# Quadrupole resolution: which energy sets the limit?

A $^{133}\mathrm{Cs}^+$ ion ($m$ = 133 u) crosses a quadrupole filter of length $L$ = 250 mm with an axial energy of 10 eV inside the rods. The model assumes:

- an RF frequency $f$ = 2 MHz;
- a kinetic energy $E_s$ = 2 eV on leaving the sample;
- a rod axis lying $\phi_s-\phi_r$ = 8 V below the sample potential;
- a dimensionless filter constant $K$ = 20, defined below.

Fields are static outside the rods, the RF field has sharp ends, there are no collisions, and all kinetic energy is axial. Resolution is $R=m/\Delta m$, with $\Delta m$ the full peak width.

## Wrong attempt

**This calculation is wrong.** The ion has energy $E_s$, so

$$v=\sqrt{\frac{2E_s}{m}},\qquad n=\frac{fL}{v},\qquad R\le\frac{n^2}{K}.$$

This gives $n$ = 294 RF cycles and a resolution limit of 4310.

## Symptom

A count of $n$ cycles implies the speed $fL/n$ inside the rods. The count above therefore implies an axial energy $\tfrac12 m(fL/n)^2$ = 2 eV, but the stated value is 10 eV.

## Faulty line

The error is $v=\sqrt{2E_s/m}$. It uses the speed at the sample for the flight through the rods and omits the acceleration between them.

## Mended derivation

**1. Growth per cycle.** Each transverse motion, $x$ and $y$, obeys a Mathieu equation. Its transfer matrix over one RF cycle has determinant 1 and trace $D$. Outside the stable region $|D|>2$, and the amplitude grows by $e^{\mu}$ per cycle, where

$$2\cosh\mu=|D|.$$

Let $\delta$ be the relative mass detuning from the apex of the stability region, on a scan line through it. One side of the apex is unstable in $x$, the other in $y$. With nonzero slopes $\kappa_x,\kappa_y$ of the traces, $|D|=2+\kappa_i\delta$ to first order. Since $2\cosh\mu=2+\mu^2+\dots$,

$$\mu=\sqrt{\kappa_i\delta}.$$

**2. Peak width.** Count an ion as rejected when $n\mu\ge G$, with $G$ fixed. The edges lie at $\delta_i=G^2/(\kappa_i n^2)$, so

$$\frac{\Delta m}{m}=\delta_x+\delta_y=\frac{K}{n^2},\qquad K=G^2\left(\frac1{\kappa_x}+\frac1{\kappa_y}\right).$$

A scan line below the apex adds a stable interval between the edges. Thus, for lines through or below the apex, $R\le n^2/K$ to leading order in $\delta$.

**3. Cycle count.** Energy conservation for a singly charged positive ion gives the axial energy inside the rods:

$$E=E_s+e(\phi_s-\phi_r).$$

Hence

$$n=fL\sqrt{\frac{m}{2E}},\qquad \boxed{R\le\frac{f^2L^2m}{2KE}}.$$

At fixed $K$, the limit scales as $f^2L^2m/E$.

## Size of the error

| Quantity | Wrong: $E_s$ | Mended: $E$ |
|---|---:|---:|
| Energy used (eV) | 2 | 10 |
| RF cycles $n$ | 294 | 131 |
| Limit on $R$ | 4310 | 862 |
| Smallest $\Delta m$ (u) | 0.0309 | 0.154 |

The slip overstates the resolution limit by the factor $E/E_s$ = 5. This factor does not depend on the assumed $f$ and $K$; it does depend on the assumed $E_s$.

How does the error depend on the potential drop between the sample and the rod axis? The plot shows both limits on $R$ against $\phi_s-\phi_r$ for $^{133}\mathrm{Cs}^+$, with $E_s$ = 2 eV, $f$ = 2 MHz, $L$ = 250 mm and $K$ = 20 held fixed. They agree only at zero drop; as the drop grows, the mended limit falls while the wrong one stays constant.

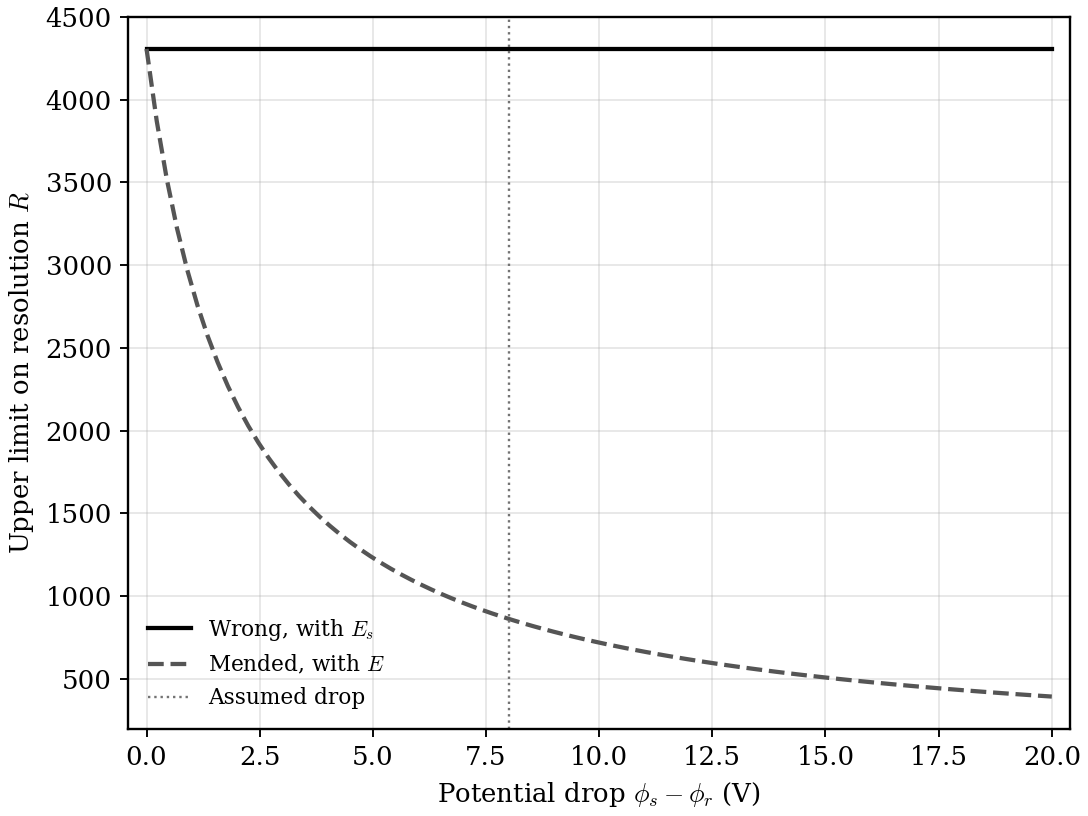

